\section*{Release around an etch hole: is the rim really at the outside concentration?}

A round hole of radius $a$ passes through a polysilicon membrane of thickness $L$. Under the membrane lies a sacrificial oxide of thickness $g$ on a flat substrate. Vapour-phase hydrogen fluoride enters through the hole and removes the oxide outward. In the overall reaction, one formula unit of SiO$_2$ and four molecules of HF become one molecule of SiF$_4$ and two molecules of water.
The question is how long the oxide front takes to reach a radius $r$, and what one assumption about the hole does to the answer. Cover the text below each prompt marked \textbf{Predict} until you have written down your own answer.

\subsection*{1. Premises and conventions}

\begin{itemize}
\item The front is a vertical cylinder of radius $r$, centred on the hole. Time zero is the moment when the oxide directly below the hole is gone, so that $r=a$.
\item Membrane and substrate consume no HF.
\item The front consumes $k c_r$ molecules of HF per area and time, where $c_r$ is the HF number concentration at the front. The constant $k$ is a velocity.
\item The oxide holds $N$ formula units of SiO$_2$ per volume.
\item HF is dilute in a carrier gas and moves by Fick's law with one diffusion coefficient $D$ everywhere. The products leave without changing $D$ or $k$.
\item At each moment the HF profile is the steady one for the current front position.
\item In the gap outside the hole, the concentration depends on the radial coordinate $\rho$ alone.
\item Far above the membrane the HF concentration is $c_0$.
\end{itemize}

The total HF flow $Q$, in molecules per time, is counted positive from the gas outside towards the front.

\subsection*{2. The ideal release time}

\textbf{Predict.} Four HF molecules remove one formula unit. How fast does the front move when the concentration there is $c_r$?

In a time $dt$, each unit of front area consumes $k c_r\,dt$ molecules and loses $N\,dr$ formula units. Hence
\begin{equation}
\frac{dr}{dt}=\frac{k c_r}{4N}.
\label{eq:speed}
\end{equation}

Next comes the transport through the gap. The same flow $Q$ crosses every cylinder of radius $\rho$ and height $g$, so
\begin{equation}
Q=-2\pi\rho g D\,\frac{dc}{d\rho}.
\end{equation}
Integration from the rim, where the concentration is $c_a$, to the front gives
\begin{equation}
c_a-c_r=\frac{Q}{2\pi g D}\ln\frac{r}{a},
\qquad
Q=2\pi r g\,k c_r .
\label{eq:gap}
\end{equation}
The second relation says that the front consumes all the HF that arrives. Eliminating $Q$ yields
\begin{equation}
c_a=c_r\left[1+\frac{kr}{D}\ln\frac{r}{a}\right].
\label{eq:rim}
\end{equation}

Everything so far leaves $c_a$ open. \textbf{Here the assumption enters:} the rim is taken to be at the outside concentration,
\begin{equation}
c_a=c_0 .
\label{eq:assumption}
\end{equation}
With it, Eqs.~(\ref{eq:speed}) and (\ref{eq:rim}) give
\begin{equation}
dt=\frac{4N}{k c_0}\left[1+\frac{kr}{D}\ln\frac{r}{a}\right]dr ,
\end{equation}
and integration from $a$ to $r$ gives the ideal release time
\begin{equation}
t_0(r)=\frac{4N}{k c_0}\left\{r-a+\frac{k}{D}\left[\frac{r^2}{2}\ln\frac{r}{a}-\frac{r^2-a^2}{4}\right]\right\}.
\label{eq:ideal}
\end{equation}
The term $r-a$ is the time needed by the surface reaction. The square bracket is the delay caused by diffusion through the gap.

\subsection*{3. Dropping the assumption}

\textbf{Predict.} The flow $Q$ has to pass the hole before it reaches the rim. Is $c_a$ then above or below $c_0$, and does the difference grow or shrink as $r$ increases at fixed $c_r$?

A flow towards the front needs a concentration falling in that direction, so $c_a<c_0$. At fixed $c_r$ the flow $Q=2\pi r g k c_r$ grows with $r$, and the difference grows with it.

Start with the bore. Its cross-section is $\pi a^2$ and its length is $L$. A flow spread evenly over the cross-section produces the drop $QL/(\pi a^2D)$. The gas above the hole and the turn below it add drops that are also proportional to $Q$. All three can be expressed by one \emph{supply length} $\ell$:
\begin{equation}
c_0-c_a=\frac{Q\,\ell}{\pi a^2 D}.
\label{eq:supply}
\end{equation}
Section 4 derives $\ell$. For now it is a fixed length set by the geometry.

\textbf{Predict.} Insert $Q=2\pi r g k c_r$ into Eq.~(\ref{eq:supply}) and add Eq.~(\ref{eq:rim}). What joins the logarithm?

The supply drop becomes $2 r g k\ell c_r/(a^2D)$, so that
\begin{equation}
c_0=c_r\left[1+\frac{kr}{D}\left(\ln\frac{r}{a}+\frac{2\ell g}{a^2}\right)\right].
\label{eq:full}
\end{equation}
A constant, $2\ell g/a^2$, joins the logarithm. The front speed in Eq.~(\ref{eq:speed}) is proportional to $c_r$, so the time per radius is proportional to the square bracket. The new term therefore adds to the time without altering the old ones:
\begin{equation}
t(r)=t_0(r)+t_1(r),
\end{equation}
\begin{equation}
t_1(r)=\frac{4N}{k c_0}\int_a^r\frac{k\rho}{D}\,\frac{2\ell g}{a^2}\,d\rho
=\frac{4N}{D c_0}\,\frac{g\ell}{a^2}\,\left(r^2-a^2\right).
\label{eq:correction}
\end{equation}
This is the first correction. It is linear in $\ell$, and under the stated premises no higher powers of $\ell$ follow, because $c_0/c_r$ in Eq.~(\ref{eq:full}) is itself linear in $\ell$.

\textbf{Predict.} The reaction constant $k$ has cancelled from $t_1$. Can you find a reason by counting molecules?

Removing the ring between $a$ and $r$ takes $4N\pi(r^2-a^2)g$ molecules of HF. If the full difference $c_0$ lay across the supply path, the path would carry $\pi a^2Dc_0/\ell$ molecules per time. The quotient of the two is
\begin{equation}
\frac{4N\pi(r^2-a^2)g}{\pi a^2Dc_0/\ell}=t_1(r).
\end{equation}
So $t_1$ is the time in which the supply path alone could deliver the required HF. That amount depends on the volume of oxide and not on how fast its surface reacts.

\subsection*{4. The supply length}

The flow is taken as uniform over the cross-section of the bore, including both its ends, and as uniform over the side face through which it enters the gap. Neighbouring regions are joined by equating their mean concentrations over the shared face. Thus $c_a$ is the mean over the side face at $\rho=a$. Let $q=Q/(\pi a^2)$ be the flow per area in the bore. A region with a drop $\Delta c$ then contributes the length $D\,\Delta c/q$. The bore itself contributes $L$.

\paragraph{The gas above the hole.} Take a single hole in a wide flat membrane with still gas above it. A small sink of strength $dQ$ on an impermeable plane draws its flow through hemispheres of area $2\pi d^2$, and so lowers the concentration at distance $d$ by $dQ/(2\pi D d)$. The mean lowering over the mouth is therefore
\begin{equation}
\Delta c=\frac{q}{2\pi D}\,\frac{U}{\pi a^2},
\qquad
U=\iint\frac{dA\,dA'}{d},
\end{equation}
where both area integrals run over the disc of radius $a$.

\textbf{Predict.} To find $U$, build the disc from thin rings. What is the integral of $1/d$ over a disc of radius $\rho$, seen from a point on its edge?

Use polar coordinates centred on the edge point, with the angle $\theta$ measured from the diameter. The distance runs from 0 to $2\rho\cos\theta$, and the area element $d\,\mathrm{d}d\,\mathrm{d}\theta$ cancels the factor $1/d$:
\begin{equation}
\int_{-\pi/2}^{\pi/2}2\rho\cos\theta\,\mathrm{d}\theta=4\rho .
\end{equation}
A new ring has the area $2\pi\rho\,d\rho$. Adding rings counts each pair of area elements once, while $U$ counts it twice. Hence
\begin{equation}
U=2\int_0^a 4\rho\,(2\pi\rho)\,d\rho=\frac{16\pi a^3}{3},
\qquad
\Delta c=\frac{8a}{3\pi}\,\frac{q}{D}.
\end{equation}
The outside gas contributes the length $8a/(3\pi)$.

\paragraph{The turn below the hole.} Below the bore is an empty cylinder of radius $a$ and height $g$. HF enters through its top and leaves through its side. Let $z$ be the height above the substrate.

\textbf{Predict.} Which simple polynomial in $z$ and $\rho$ satisfies Laplace's equation, has no slope at the substrate, and has a uniform normal slope on the top and on the side?

Apart from an additive constant, it is
\begin{equation}
c=A\left(z^2-\frac{\rho^2}{2}\right).
\end{equation}
Its second derivative in $z$ and the radial part of its Laplacian are equal and opposite, so their sum vanishes. At the top the inflow per area is $q=2ADg$. The outflow per area at the side is $ADa$, and the two totals agree, since $2ADg\,\pi a^2=ADa\,2\pi a g$. The mean concentration is $A(g^2-a^2/4)$ on the top and $A(g^2/3-a^2/2)$ on the side. The drop is
\begin{equation}
\Delta c=A\left(\frac{2}{3}\,g^2+\frac{a^2}{4}\right)
=\frac{q}{D}\left(\frac{g}{3}+\frac{a^2}{8g}\right).
\end{equation}

Adding the three parts gives
\begin{equation}
\ell=L+\frac{8a}{3\pi}+\frac{g}{3}+\frac{a^2}{8g}.
\label{eq:length}
\end{equation}

\subsection*{5. How large is it?}

The hole radius is $a=$ 500 nm. All other inputs are assumed parameters of a model membrane, and the times below belong to that model:

\begin{center}
\begin{tabular}{lll}
assumed quantity & symbol & value \\
\hline
membrane thickness & $L$ & 2000 nm \\
oxide thickness & $g$ & 1000 nm \\
release radius & $r_f$ & 10000 nm \\
diffusion coefficient & $D$ & 0.2 cm$^2$/s \\
HF consumption velocity & $k$ & 2 cm/s \\
oxide formula units & $N$ & 20 nm$^{-3}$ \\
outside HF concentration & $c_0$ & 0.0001 nm$^{-3}$
\end{tabular}
\end{center}

\textbf{Predict.} Equation~(\ref{eq:ideal}) keeps diffusion in the gap and ignores the supply path. Which of the two delays is longer here?

Equation~(\ref{eq:length}) gives $\ell=$ 2790 nm, of which the bore provides 71.7\,\%. The contributions to the release time at $r_f$ are

\begin{center}
\begin{tabular}{ll}
contribution & time \\
\hline
surface reaction & 380 s \\
diffusion in the gap & 4.99 s \\
ideal time $t_0$ & 385 s \\
supply correction $t_1$ & 44.5 s \\
corrected time $t_0+t_1$ & 430 s
\end{tabular}
\end{center}

The correction is 11.6\,\% of the ideal time. It is 8.91 times the gap delay that the ideal formula keeps. The reason can be read from Eq.~(\ref{eq:full}): at $r_f$ the logarithm is 3.00, while the supply term $2\ell g/a^2$ is 22.3. The logarithm is smaller still at every earlier radius, so the supply path dominates the diffusion delay throughout this release.

The failed assumption can also be inspected directly. Equations~(\ref{eq:rim}) and (\ref{eq:full}) give
\begin{equation}
\frac{c_a}{c_0}=\frac{1+\dfrac{kr}{D}\ln\dfrac{r}{a}}
{1+\dfrac{kr}{D}\left(\ln\dfrac{r}{a}+\dfrac{2\ell g}{a^2}\right)} .
\end{equation}
When the front reaches $r_f$, the rim is at 82.2\,\% of the outside concentration, whereas Eq.~(\ref{eq:assumption}) puts it at the full value.

The assumed rim concentration $c_a=c_0$ is compared here with the concentrations at the rim and at the front that follow from Eqs.~(\ref{eq:rim}) and (\ref{eq:full}), plotted against the front radius for $a=$ 500 nm and the tabulated values of the other inputs. The rim falls further below the assumed level as the front advances. Its distance from that level, which is the drop along the supply path, stays larger than the distance between the two curves, which is the drop across the gap.

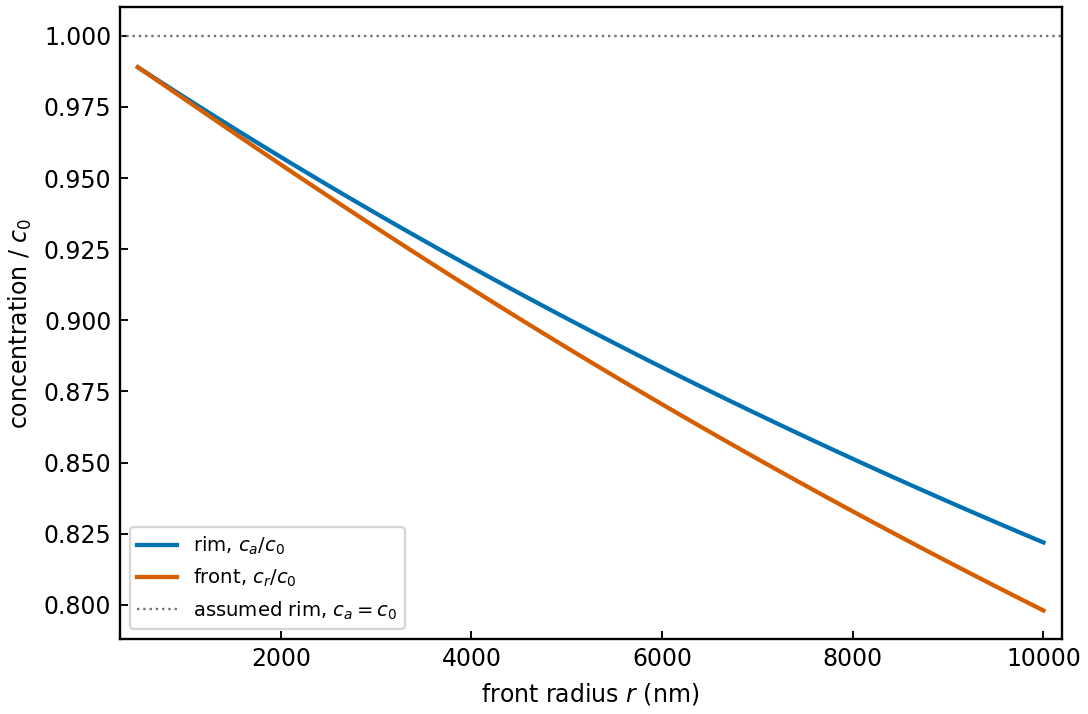

\textbf{Predict.} Suppose the etch is stopped at the ideal time $t_0(r_f)$. Has the oxide been cleared to $r_f$?

The actual front position $r_s$ solves $t_0(r_s)+t_1(r_s)=t_0(r_f)$. Its solution is $r_s=$ 9100 nm, which leaves a ring of oxide 896 nm wide inside the intended release radius.

\subsection*{6. Two checks of your understanding}

\paragraph{A wider hole.} Double the hole radius and keep every other input. Does $t_1$ at $r_f$ fall by a factor of four?

\emph{Answer.} The factor $1/a^2$ in Eq.~(\ref{eq:correction}) alone would give four. However, $\ell$ contains $8a/(3\pi)$ and $a^2/(8g)$, which grow with $a$. The ring area shrinks slightly at the same time. Together these changes reduce $t_1$ to 13.1 s, a factor of 3.40, which is less than four.

\paragraph{A faster reaction.} Return to the original hole and double $k$. What happens to $t_1$, and what happens to its share of the ideal time?

\emph{Answer.} The correction stays at 44.5 s, because it does not contain $k$. The surface-reaction part of $t_0$ halves, and the gap part does not change. The ideal time becomes 195 s, so the correction rises to 22.8\,\% of it. A faster surface reaction makes the assumption $c_a=c_0$ more costly in relative terms, although the added time in seconds is the same.